# Correlation factor and marker velocity in self-electromigration

## Statement

In a pure cubic metal whose atoms move by exchange with vacancies, a force $F=Z^*eE$ on every atom makes the atoms drift relative to their own lattice with velocity

$$v=\frac{D^*}{f}\,\frac{Z^*eE}{kT}. \tag{1}$$

The tracer diffusivity $D^*$ is divided by the correlation factor $f$, because the drift follows the uncorrelated diffusivity $D^*/f$. If vacancies stay in local equilibrium and the ends of the rod are cold, markers fixed to the lattice move relative to the ends with velocity

$$v_m=-\alpha v, \tag{2}$$

where $\alpha=1$ if the rod changes dimension along its axis alone and $\alpha=1/3$ if the change is isotropic.

The correlation factor follows from one number $g$ of the lattice:

$$f=\frac{1-g}{1+g}. \tag{3}$$

| Lattice | Neighbours $z$ | $g$ | $f$ |
|---|---|---|---|
| fcc | 12 | 0.1227 | 0.7815 |
| bcc | 8 | 0.1579 | 0.7272 |
| diamond | 4 | 1/3 | 1/2 |

## Conventions and common premises

- The axis of the rod is $x$. $E$, $F$, $v$ and $v_m$ are components along $+x$, $e>0$ is the elementary charge, and $Z^*$ carries its own sign. Bold letters are vectors.
- $v$ is measured relative to the local lattice, $v_m$ relative to the cold ends.
- Each site has $z$ nearest neighbours at vectors $\mathbf n_j$ of length $d$. In the three lattices of the table $\sum_j\mathbf n_j=0$ and $\sum_j n_{ja}n_{jb}=\tfrac13 zd^2\delta_{ab}$. In diamond the vectors change sign from one sublattice to the other.
- A small fraction $c$ of sites is vacant. Vacancies do not interact, and results are kept to lowest order in $c$.
- Without force, an atom beside a vacancy jumps into it at rate $w$. Tracer atoms have the same $w$ as the others.
- The force is constant along the jump path and the saddle point lies midway. The rate for a jump $\mathbf n_j$ is then $w\exp(\phi_j)\approx w(1+\phi_j)$, with $\phi_j=\mathbf F\cdot\mathbf n_j/(2kT)$ and $|\mathbf F|d\ll kT$.
- The volume per atom $\Omega$ is uniform, and the cross-section $A$ is uniform at the instant considered.

## The lattice number $g$

Let a walker step to each of its $z$ neighbours with probability $1/z$, and let $P$ denote the average of a function over the neighbours of a site. The mean number of visits $G(\mathbf r,\mathbf r')$ to $\mathbf r$ by a walker starting at $\mathbf r'$ obeys

$$(1-P)\,G(\mathbf r,\mathbf r')=\delta_{\mathbf r\mathbf r'},\qquad G\to0\ \text{far away}. \tag{4}$$

Take the neighbours $\mathbf n_j$ of the origin. The vector $\sum_jG(\mathbf n_i,\mathbf n_j)\mathbf n_j$ is unchanged by every symmetry operation that leaves $\mathbf n_i$ in place. For fcc these include two mirror planes that intersect along $\mathbf n_i$; for bcc and diamond they include a threefold rotation about it. The vector is therefore parallel to $\mathbf n_i$, which defines $g$:

$$\frac1z\sum_jG(\mathbf n_i,\mathbf n_j)\,\mathbf n_j=g\,\mathbf n_i. \tag{5}$$

**fcc and bcc.** Let $\lambda(\mathbf k)=\frac1z\sum_j e^{i\mathbf k\cdot\mathbf n_j}$, and let angle brackets with subscripts denote averages over the stated wave-vector components. Equation (4) gives $G(\mathbf r,\mathbf r')=\langle\cos\mathbf k\cdot(\mathbf r-\mathbf r')/(1-\lambda)\rangle_{\mathbf k}$. Multiply (5) by $\mathbf n_i/d^2$ and average over $i$. Since $\nabla\lambda=\frac iz\sum_j\mathbf n_je^{i\mathbf k\cdot\mathbf n_j}$,

$$g=\frac1{d^2}\left\langle\frac{|\nabla\lambda|^2}{1-\lambda}\right\rangle_{\mathbf k}. \tag{6}$$

Measure lengths so that the fcc neighbours are the vectors of type $(1,1,0)$ and the bcc neighbours those of type $(1,1,1)$. Write $c_x=\cos k_x$ and so on. Then $\lambda=(c_xc_y+c_yc_z+c_zc_x)/3$ with $d^2=2$ for fcc, and $\lambda=c_xc_yc_z$ with $d^2=3$ for bcc. The three components of the gradient contribute equally to (6), so

$$g_{\rm fcc}=\frac12\left\langle\frac{\sin^2k_x\,(c_y+c_z)^2}{3-c_yc_z-c_x(c_y+c_z)}\right\rangle_{\mathbf k},\qquad
g_{\rm bcc}=\left\langle\frac{\sin^2k_x\,c_y^2c_z^2}{1-c_xc_yc_z}\right\rangle_{\mathbf k}.$$

The average over $k_x$ follows from

$$\frac1\pi\int_0^\pi\frac{B^2\sin^2\theta}{a-B\cos\theta}\,d\theta=a-\sqrt{a^2-B^2},\qquad a>|B|. \tag{7}$$

For fcc, $a=3-c_yc_z$ and $B=c_y+c_z$; the mean of $a$ is 3, and $a^2-B^2$ factorises. For bcc, $a=1$ and $B=c_yc_z$. Hence

$$g_{\rm fcc}=\frac32-\frac12\left\langle\sqrt{[4-(1+c_y)(1+c_z)][4-(1-c_y)(1-c_z)]}\right\rangle_{yz},$$

$$g_{\rm bcc}=1-\left\langle\sqrt{1-c_y^2c_z^2}\right\rangle_{yz}.$$

Evaluating these averages with $k_y$ and $k_z$ from 0 to $\pi$ gives the values in the table.

**Diamond.** The four neighbours of a site belong to one fcc sublattice and are nearest neighbours of one another there. Two steps of the walk return it to its start with probability $1/4$, or take it to each of the 12 nearest sites of the same sublattice with probability $1/16$. Let $G_0$ be the value of $G$ at the starting site and $G_1$ its value at one of those 12 sites. Then

$$G_0=1+\tfrac14G_0+\tfrac34G_1,\qquad G_0-G_1=\tfrac43.$$

Distinct neighbour vectors of a site have $\mathbf n_i\cdot\mathbf n_j=-d^2/3$. Equation (5) gives $g=(G_0-G_1)/4=1/3$, and (3) gives $f=1/2$.

## First derivation: jump statistics and local strain

### Tracer diffusion

No force acts in this step. After a tracer jump $\mathbf s$, the vacancy sits behind the tracer, at $\mathbf n_0=-\mathbf s$. Let $p_j$ be the probability that this vacancy next exchanges with the tracer from neighbour $\mathbf n_j$. If it never does, a fresh vacancy produces the next jump; fresh vacancies arrive from all neighbours with equal probability and contribute no mean direction.

Let $H(\mathbf r)$ be the mean number of visits of the vacancy to $\mathbf r$ before it exchanges with the tracer. From a neighbouring site the exchange has probability $1/z$, so $p_j=H(\mathbf n_j)/z$. Up to the exchange, the vacancy moves like the free walker of (4) before that walker first reaches the origin. If the walker reaches the origin with probability $C$, its later visits number $C\,G(\mathbf r,0)$ on average. Therefore

$$H(\mathbf r)=G(\mathbf r,\mathbf n_0)-C\,G(\mathbf r,0).$$

The last term is equal for all $\mathbf n_j$ and drops out of $\sum_jH(\mathbf n_j)\mathbf n_j$. By (5), the mean next jump is

$$\sum_jp_j\mathbf n_j=g\,\mathbf n_0=-g\,\mathbf s .$$

The vacancy is again directly behind the tracer after the next jump, so the argument repeats. The mean scalar product of two jumps that lie $k$ jumps apart is $d^2t^k$, with $t=-g$. After $n$ jumps the mean square displacement is

$$\langle R^2\rangle=nd^2\left[1+2\sum_{k=1}^{n-1}\left(1-\frac kn\right)t^k\right].$$

As $n\to\infty$, the bracket tends to

$$1+\frac{2t}{1-t}=\frac{1+t}{1-t}=\frac{1-g}{1+g}=f .$$

Compared with the full sum, keeping only the correlation between successive jumps ($k=1$) gives too small a correlation factor, and the gap widens as $g$ grows. Both results are plotted against $g$ in the limit $n\to\infty$, with the three lattices marked. For fcc the truncated sum gives 0.755 instead of 0.781, while for diamond it gives 1/3 instead of 1/2.

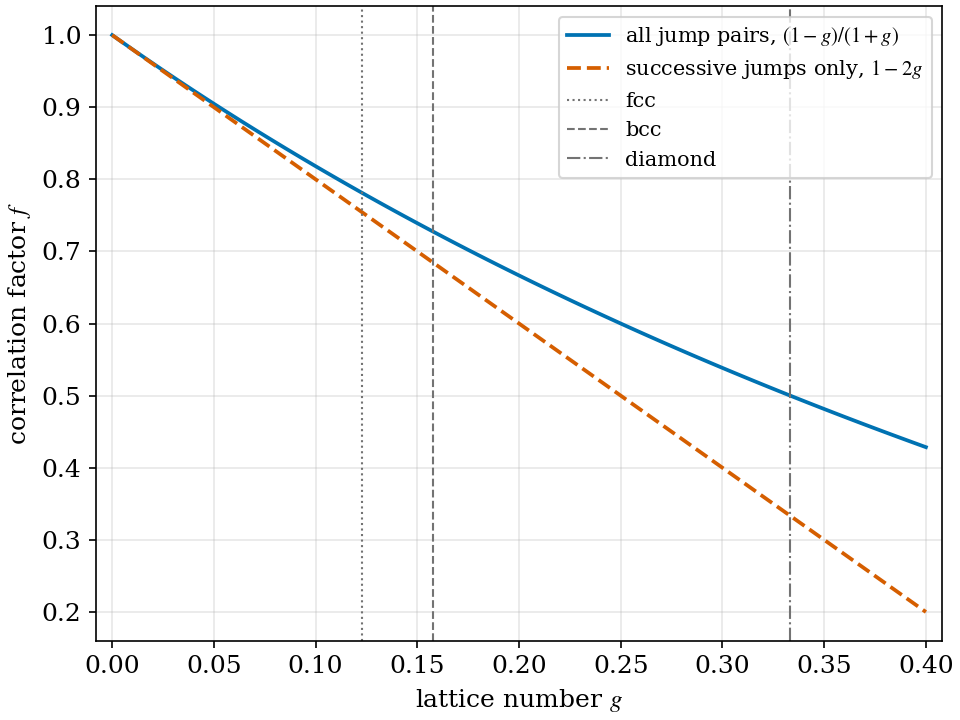

An atom makes $zcw$ jumps per unit time on average. With $D^*=\langle R^2\rangle/(6\tau)$ at long times $\tau$,

$$D^*=\tfrac16\,zcw\,d^2f. \tag{8}$$

### Drift of all atoms

Now the force acts on every atom. Suppose that all sites are vacant with equal probability. A vacancy leaves a site at total rate $\sum_jw(1-\phi_j)=zw$. The total rate for arrivals at a site, per vacancy on each neighbour, is $\sum_jw(1+\phi_j)=zw$. The uniform distribution is thus stationary under the force, and every neighbour of an atom is vacant with probability $c$. The mean velocity is

$$\mathbf v=cw\sum_j\mathbf n_j(1+\phi_j)=\frac{cw}{2kT}\,\frac{zd^2}{3}\,\mathbf F=\frac{zcw\,d^2}{6kT}\,\mathbf F. \tag{9}$$

Eliminating $zcw\,d^2$ with (8) gives $v=D^*F/(fkT)$, which is (1).

### Markers from the local strain rate

The atomic flux relative to the lattice is $v/\Omega$. A slice of lattice between $x$ and $x+dx$ gains atoms at the rate $-(A/\Omega)(\partial v/\partial x)\,dx$. Local equilibrium keeps the vacancy fraction at its small equilibrium value, so sources and sinks create one site for each atom gained. The relative volume of the slice changes at the rate

$$\dot\theta=-\frac{\partial v}{\partial x}.$$

Let $\alpha$ be the axial share of this change, the same at every $x$. The lattice velocity then obeys

$$\frac{\partial v_m}{\partial x}=\alpha\dot\theta=-\alpha\frac{\partial v}{\partial x}.$$

At the cold end $v=0$ and $v_m=0$. Integration from there gives $v_m=-\alpha v$, which is (2). Purely axial strain has $\alpha=1$. Isotropic strain has three equal linear strain rates whose sum is $\dot\theta$, so $\alpha=1/3$.

## Second derivation: a single driven tracer and plane counting

### Einstein relation for one tracer

Let the force act on one tracer atom and on no other atom, and let its velocity be $\mathbf v_1$. To relate $\mathbf v_1$ to $D^*$, consider a dilute set of such tracers in a slowly varying potential $U$, with $\mathbf F=-\nabla U$. In equilibrium their density is $\rho\propto\exp(-U/kT)$, so $\nabla\rho=\rho\mathbf F/kT$. The flux $\rho\mathbf v_1-D^*\nabla\rho$ vanishes, and

$$\mathbf v_1=\frac{D^*}{kT}\,\mathbf F. \tag{10}$$

The jump rates depend on the value of the force and not on its origin. Equation (10) therefore also gives the tracer's response to an electromigration force of equal size.

### Vacancies around the driven tracer

Use coordinates centred on the tracer. The probability of a vacancy at $\mathbf r$ is $c[1+\psi(\mathbf r)]$, where $\psi$ is linear in $\mathbf F$ and vanishes far away. Set $\psi(0)=0$ and write $\psi_j=\psi(\mathbf n_j)$.

Vacancies exchange with ordinary atoms at rate $w$. At sites that do not adjoin the tracer, stationarity requires $(1-P)\psi=0$. At $\mathbf n_j$ the balance has two parts, here divided by $cw$.

1. Exchange with ordinary atoms contributes $-z(1-P)\psi+\psi_j$. The term $+\psi_j$ removes the step to the origin, which $P$ includes.
2. Exchange with the tracer carries a vacancy from $\mathbf n_j$ to $-\mathbf n_j$ in tracer coordinates, or the reverse. Inversion about the tracer reverses the force, so the perturbation at $-\mathbf n_j$ before the reverse exchange is $-\psi_j$. In diamond the same inversion relates a tracer on one sublattice to a tracer on the other. The contribution is

$$(1-\psi_j)(1-\phi_j)-(1+\psi_j)(1+\phi_j)=-2\psi_j-2\phi_j$$

to first order in the force.

The two parts sum to zero:

$$z(1-P)\psi\,\big|_{\mathbf n_j}=-(\psi_j+2\phi_j). \tag{11}$$

By symmetry $\psi_j$ is proportional to $\phi_j$. Then $\sum_j\psi_j=0$, and $(1-P)\psi$ vanishes at the origin as well. Solving (11) with the function $G$ of (4) and using (5) gives

$$\psi_j=-g(\psi_j+2\phi_j),\qquad \psi_j=-\frac{2g}{1+g}\,\phi_j.$$

Since $g>0$ for the three lattices, vacancies are depleted ahead of the driven tracer and enriched behind it. The tracer's velocity, to first order in the force, is

$$\mathbf v_1=cw\sum_j\mathbf n_j(\phi_j+\psi_j)=\frac{1-g}{1+g}\;cw\sum_j\mathbf n_j\phi_j. \tag{12}$$

### Force on every atom

Now apply the same force to all atoms and try $\psi=0$ in the tracer's coordinates. A vacancy arrives at a site when the atom there jumps out by some $\mathbf n$, at rate $w[1+\mathbf F\cdot\mathbf n/(2kT)]$. At $\mathbf n_j$ the jump $-\mathbf n_j$ into the origin is missing. Exchange with the tracer replaces it at the same rate, $w(1-\phi_j)$. Arrivals and departures thus both sum to $zw$, and $\psi=0$ is stationary. The velocity is

$$\mathbf v=cw\sum_j\mathbf n_j\phi_j. \tag{13}$$

Comparison with (12) gives $\mathbf v_1=f\mathbf v$, with $f$ as in (3). With (10), $\mathbf v=D^*\mathbf F/(fkT)$, which is (1). In this picture $1/f$ is the gain in velocity when the neighbours are driven too and the uneven vacancy distribution disappears.

### Markers from counting planes

Consider the segment between the cold left end and a marker. For $v>0$, atoms cross the marker plane out of the segment at the rate $Av/\Omega$, and none cross at the cold end. With the vacancy fraction held at equilibrium, the segment must lose equally many lattice sites.

Let a fraction $\alpha$ of these sites come from lattice planes normal to the axis, with spacing $b$. One such plane contains $Ab/\Omega$ atoms. The segment loses

$$\frac{\alpha Av/\Omega}{Ab/\Omega}=\frac{\alpha v}{b}$$

planes per unit time, and each lost plane brings the marker closer to the left end by $b$. Hence $v_m=-\alpha v$. For $v<0$ planes are added and the same equation holds. If all sites are removed from planes normal to the axis, $\alpha=1$. If three mutually perpendicular families of planes share the loss equally, $\alpha=1/3$.

## Worked case: a model fcc metal rod

The hot centre of the rod is at 1250 K in a field of 4 V/m along $+x$. The model assumes $D^*=$ 5 × 10⁻¹³ m²/s, $Z^*=$ −5 and a jump length of 0.25 nm. The ratio $|F|d/kT$ is 4.6 × 10⁻⁸, so the linearised jump rates apply.

Equation (1) gives $v=$ −0.119 nm/s. The negative sign means that atoms drift against the field, relative to the lattice. Markers at the centre move along the field:

| Dimensional change | $\alpha$ | $v_m$ (nm/s) | Shift in 1000 s (nm) |
|---|---|---|---|
| Axial | 1 | 0.119 | 119 |
| Isotropic | 1/3 | 0.0396 | 39.6 |

The shifts take $v_m$ as constant during this time.

To obtain $Z^*$ from a marker velocity, combine (1) and (2):

$$Z^*=-\frac{f\,kT\,v_m}{\alpha\,D^*eE}.$$

Setting $f=1$ for an fcc metal multiplies the inferred $Z^*$ by $1/f=$ 1.28. Setting $\alpha=1$ when the change is isotropic divides it by 3.

Relative to the cold ends, atoms move with $v+v_m=(1-\alpha)v$. For $\alpha=1$ this is zero, and the cross-section stays unchanged. For $\alpha=1/3$ it is $2v/3$, and the cross-section changes at the relative rate $-\tfrac23\,\partial v/\partial x$.

## What each route assumes

Both routes use the common premises and the lattice number $g$. They differ in how $g$ enters and in what else they require.

**First derivation**

- The tracer's path is a sequence of jumps in which the vacancy stands directly behind the tracer after each jump, and the memory of earlier jumps passes through this configuration.
- $D^*$ is defined by the mean square displacement without force. No Einstein relation is used.
- The marker result requires a differentiable velocity profile and an axial strain share $\alpha$ that is uniform along the rod.

**Second derivation**

- The tracer obeys the Einstein relation, which rests on a Boltzmann distribution in a potential. No sum over correlated jumps is used.
- The vacancy distribution around the tracer is stationary and linear in the force.
- The marker result requires that a fraction $\alpha$ of the sites lost or gained in the segment belongs to planes normal to the axis. It uses the total balance of the segment and no velocity gradient.

For the markers, both routes require vacancy sources and sinks that maintain local equilibrium, and ends cold enough that $v$ is set to zero there.